# Counter-doping condition for a flat seed-end profile

When a silicon crystal freezes from a melt with one donor and one acceptor species, segregation grades both concentrations along the axis. Net doping is their difference, so its two gradients can be made to cancel at the seed end. This tutorial derives the concentration ratio that does this, finds which pairs of segregation coefficients leave a net majority, and follows the profile beyond the seed end.

## Premises and conventions

Species 1 is the majority dopant and species 2 the compensating dopant of opposite type. The derivation uses these premises:

1. The melt is fully mixed at every moment.
2. Dopant atoms do not move in the solid once frozen in.
3. Nothing is added to the melt after freezing starts, and no dopant evaporates.
4. Each species has a constant segregation coefficient $k_i>0$, unaffected by the other species.
5. The dopants contribute nothing to the amount of host material.
6. The crystal is a cylinder of constant cross-section with a flat freezing interface. If the whole charge would give the length $L$, the solidified fraction at distance $z$ from the seed end is $g=z/L$, with $0\le g<1$.

Concentrations in the solid, $C_i$, are atoms per volume of solid silicon at one fixed reference density. Melt concentrations, $C_{L,i}$, are referred to the volume that the melt would fill as solid at that density. With this convention the volume change on freezing does not enter the balance, and the segregation coefficient is

$$k_i=\frac{C_i}{C_{L,i}}\quad\text{at the interface.}$$

The net doping is $N=C_1-C_2$, with each dopant atom counted once. A positive $N$ means that species 1 sets the conductivity type.

## Step 1: the profile of each species

Let $V$ be the volume of the whole charge, measured as solid. At solidified fraction $g$, the melt holds $C_{L,i}V(1-g)$ atoms of species $i$. Freezing a further fraction $dg$ transfers $k_iC_{L,i}V\,dg$ atoms to the solid. Conservation of atoms gives

$$d\left[C_{L,i}(1-g)\right]=-k_iC_{L,i}\,dg .$$

Expand the left side and collect the terms in $dg$:

$$(1-g)\,dC_{L,i}=(1-k_i)\,C_{L,i}\,dg
\quad\Longrightarrow\quad
\frac{dC_{L,i}}{C_{L,i}}=(1-k_i)\frac{dg}{1-g}.$$

Integration from $0$ to $g$ gives

$$\ln\frac{C_{L,i}(g)}{C_{L,i}(0)}=-(1-k_i)\ln(1-g).$$

Exponentiate and multiply by $k_i$. With $C_{i0}=k_iC_{L,i}(0)$ for the seed-end solid concentration, the result is the Scheil profile

$$C_i(g)=C_{i0}(1-g)^{k_i-1}.$$

A species with $k_i<1$ becomes more concentrated toward the tail, and one with $k_i>1$ becomes less concentrated.

## Step 2: cancel the initial slope

The net doping is

$$N(g)=C_{10}(1-g)^{k_1-1}-C_{20}(1-g)^{k_2-1}.$$

Since $\frac{d}{dg}(1-g)^{k-1}=(1-k)(1-g)^{k-2}$, its slope at the seed end is

$$N'(0)=(1-k_1)C_{10}-(1-k_2)C_{20}.$$

The axial slope is $dN/dz=N'(g)/L$, so the two slopes vanish together. For $k_2\ne1$, setting $N'(0)=0$ gives

$$\boxed{\frac{C_{20}}{C_{10}}=\frac{1-k_1}{1-k_2}}$$

Both concentrations must be positive. Hence $1-k_1$ and $1-k_2$ must have the same sign: the two coefficients lie on the same side of 1.

## Step 3: require a net majority

Insert the ratio into the seed-end net doping $N_0=C_{10}-C_{20}$:

$$N_0=C_{10}\left(1-\frac{1-k_1}{1-k_2}\right)
=C_{10}\,\frac{k_1-k_2}{1-k_2}.$$

Species 1 is the majority at the seed end when $N_0>0$, so $k_1-k_2$ and $1-k_2$ must have the same sign. Together with the requirement of Step 2, this leaves two cases:

- If $k_2<1$, then $k_1>k_2$ and $k_1<1$, so $k_2<k_1<1$.
- If $k_2>1$, then $k_1<k_2$ and $k_1>1$, so $1<k_1<k_2$.

In both cases the compensating species has the coefficient farther from 1. Its relative gradient is steeper, so a smaller concentration of it balances the gradient of the majority species.

Solving for the two concentrations at a chosen $N_0$ gives the design formulas

$$C_{10}=N_0\frac{1-k_2}{k_1-k_2},\qquad
C_{20}=N_0\frac{1-k_1}{k_1-k_2}.$$

The melt must be charged according to $C_{L,i}(0)=C_{i0}/k_i$. The ratio of initial melt concentrations is therefore

$$\frac{C_{L,2}(0)}{C_{L,1}(0)}=\frac{k_1}{k_2}\,\frac{1-k_1}{1-k_2},$$

which differs from the ratio in the solid by the factor $k_1/k_2$.

## Step 4: follow the profile beyond the seed end

Use the flatness condition to replace $(1-k_2)C_{20}$ by $(1-k_1)C_{10}$ in the slope at general $g$:

$$N'(g)=C_{10}(1-k_1)(1-g)^{k_2-2}\left[(1-g)^{k_1-k_2}-1\right].$$

Take $0<g<1$. For $k_2<k_1<1$, the factor $1-k_1$ is positive and the bracket is negative. For $1<k_1<k_2$, the factor is negative and the bracket is positive. In both cases $N'(g)<0$, so the flat point is the maximum of the net doping.

The second derivative at the seed end shows how the decline starts:

$$N''(0)=C_{10}(1-k_1)(2-k_1)-C_{20}(1-k_2)(2-k_2).$$

The flatness condition turns this into

$$N''(0)=C_{10}(1-k_1)(k_2-k_1)=-(1-k_1)(1-k_2)N_0 .$$

The Taylor expansion is then

$$\frac{N(g)}{N_0}=1-\frac{(1-k_1)(1-k_2)}{2}\,g^2+O(g^3).$$

The linear term is gone, and the first change is quadratic in the solidified fraction. With the design formulas, the full profile is

$$\frac{N(g)}{N_0}=\frac{(1-k_2)(1-g)^{k_1-1}-(1-k_1)(1-g)^{k_2-1}}{k_1-k_2}.$$

For $k_2<k_1<1$ this profile reaches zero. Setting the numerator to zero gives $(1-g_j)^{k_1-k_2}=(1-k_1)/(1-k_2)$, so

$$g_j=1-\left(\frac{1-k_1}{1-k_2}\right)^{1/(k_1-k_2)} .$$

Here the crystal changes conductivity type. For $1<k_1<k_2$, the same equation would require $1-g_j>1$, which lies outside the crystal, so the type does not change.

## Numerical illustration: phosphorus compensated by gallium

Take a model silicon crystal in which each phosphorus atom counts as one donor and each gallium atom as one acceptor. Phosphorus is species 1 with an assumed $k_1$ = 0.35, and gallium is species 2 with an assumed $k_2$ = 0.008. These values satisfy $k_2<k_1<1$. All results below belong to this model. The target is a net donor concentration of 10¹⁵ cm$^{-3}$ at the seed end.

**Ratio in the solid.** The flatness condition gives $C_{20}/C_{10}$ = 0.655.

**Seed-end concentrations.** The design formulas give 2.90 × 10¹⁵ cm$^{-3}$ of phosphorus and 1.90 × 10¹⁵ cm$^{-3}$ of gallium. Their slopes with respect to $g$, $(1-k_i)C_{i0}$, are 1.89 × 10¹⁵ cm$^{-3}$ and 1.89 × 10¹⁵ cm$^{-3}$, which cancel in the difference.

**Initial melt.** Division by $k_i$ gives 8.29 × 10¹⁵ cm$^{-3}$ of phosphorus and 2.38 × 10¹⁷ cm$^{-3}$ of gallium, on the volume basis defined above. The melt thus starts with 28.7 gallium atoms per phosphorus atom, although phosphorus is the majority dopant in the seed-end solid.

**Axial profile.** The table compares the compensated crystal with a crystal doped with phosphorus alone to the same seed-end net doping. The latter follows $N/N_0=(1-g)^{k_1-1}$.

| Solidified fraction $g$ | $N/N_0$, compensated | $N/N_0$, phosphorus alone |
|---:|---:|---:|
| 0 | 1 | 1 |
| 0.1 | 0.996 | 1.071 |
| 0.3 | 0.950 | 1.261 |
| 0.5 | 0.771 | 1.569 |
| 0.7 | 0.069 | 2.187 |

**Usable length.** Allow a relative change of 0.05 from the seed-end value. For phosphorus alone, the limit follows from $(1-g)^{k_1-1}=1+\delta$ with $\delta$ = 0.05:

$$g=1-(1+\delta)^{-1/(1-k_1)},$$

which gives $g$ = 0.0723. For the compensated crystal, solving $N(g)/N_0=1-\delta$ with the full profile gives $g$ = 0.300. Counter-doping lengthens the part within tolerance by a factor of 4.15.

**Type change.** The net doping reaches zero at $g_j$ = 0.709. Beyond this fraction gallium outnumbers phosphorus, and the model crystal is p-type.

The compensated crystal is compared with the crystal doped with phosphorus alone in the plot of $N/N_0$ against $g$, with $k_1$ = 0.35 and $k_2$ = 0.008 held fixed. The phosphorus-only curve rises from the seed end onward, whereas the compensated curve starts flat, then falls ever more steeply and crosses zero at $g_j$.

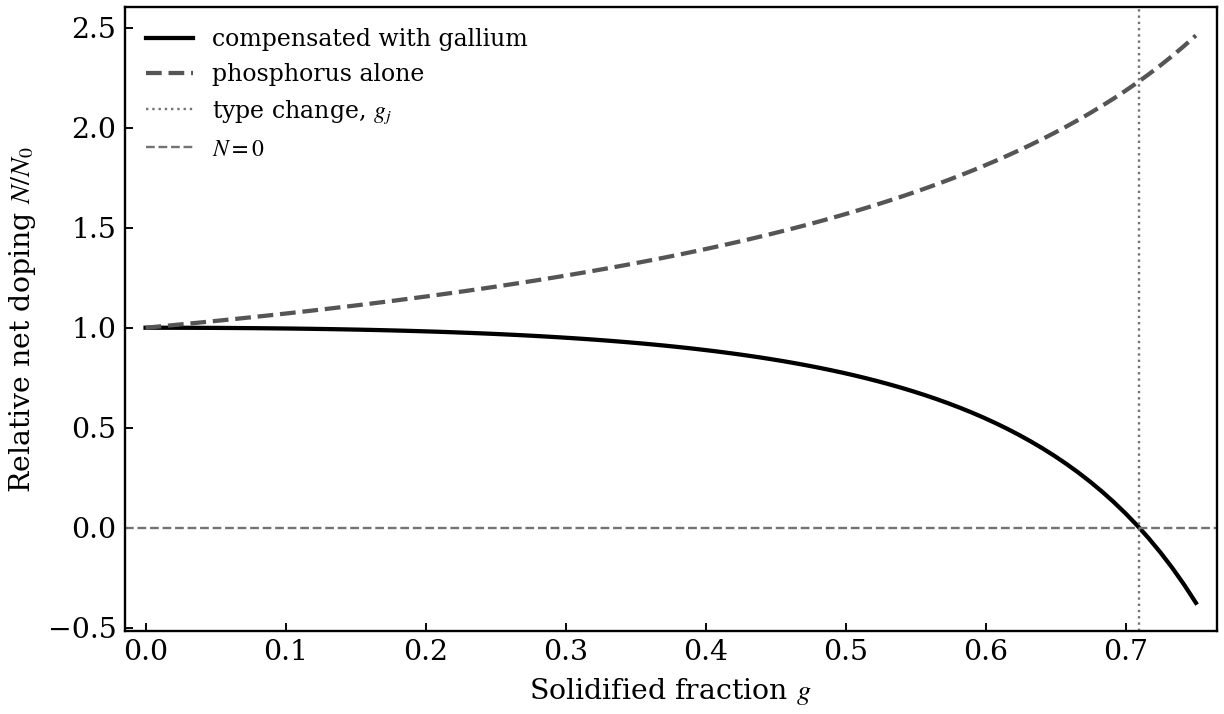

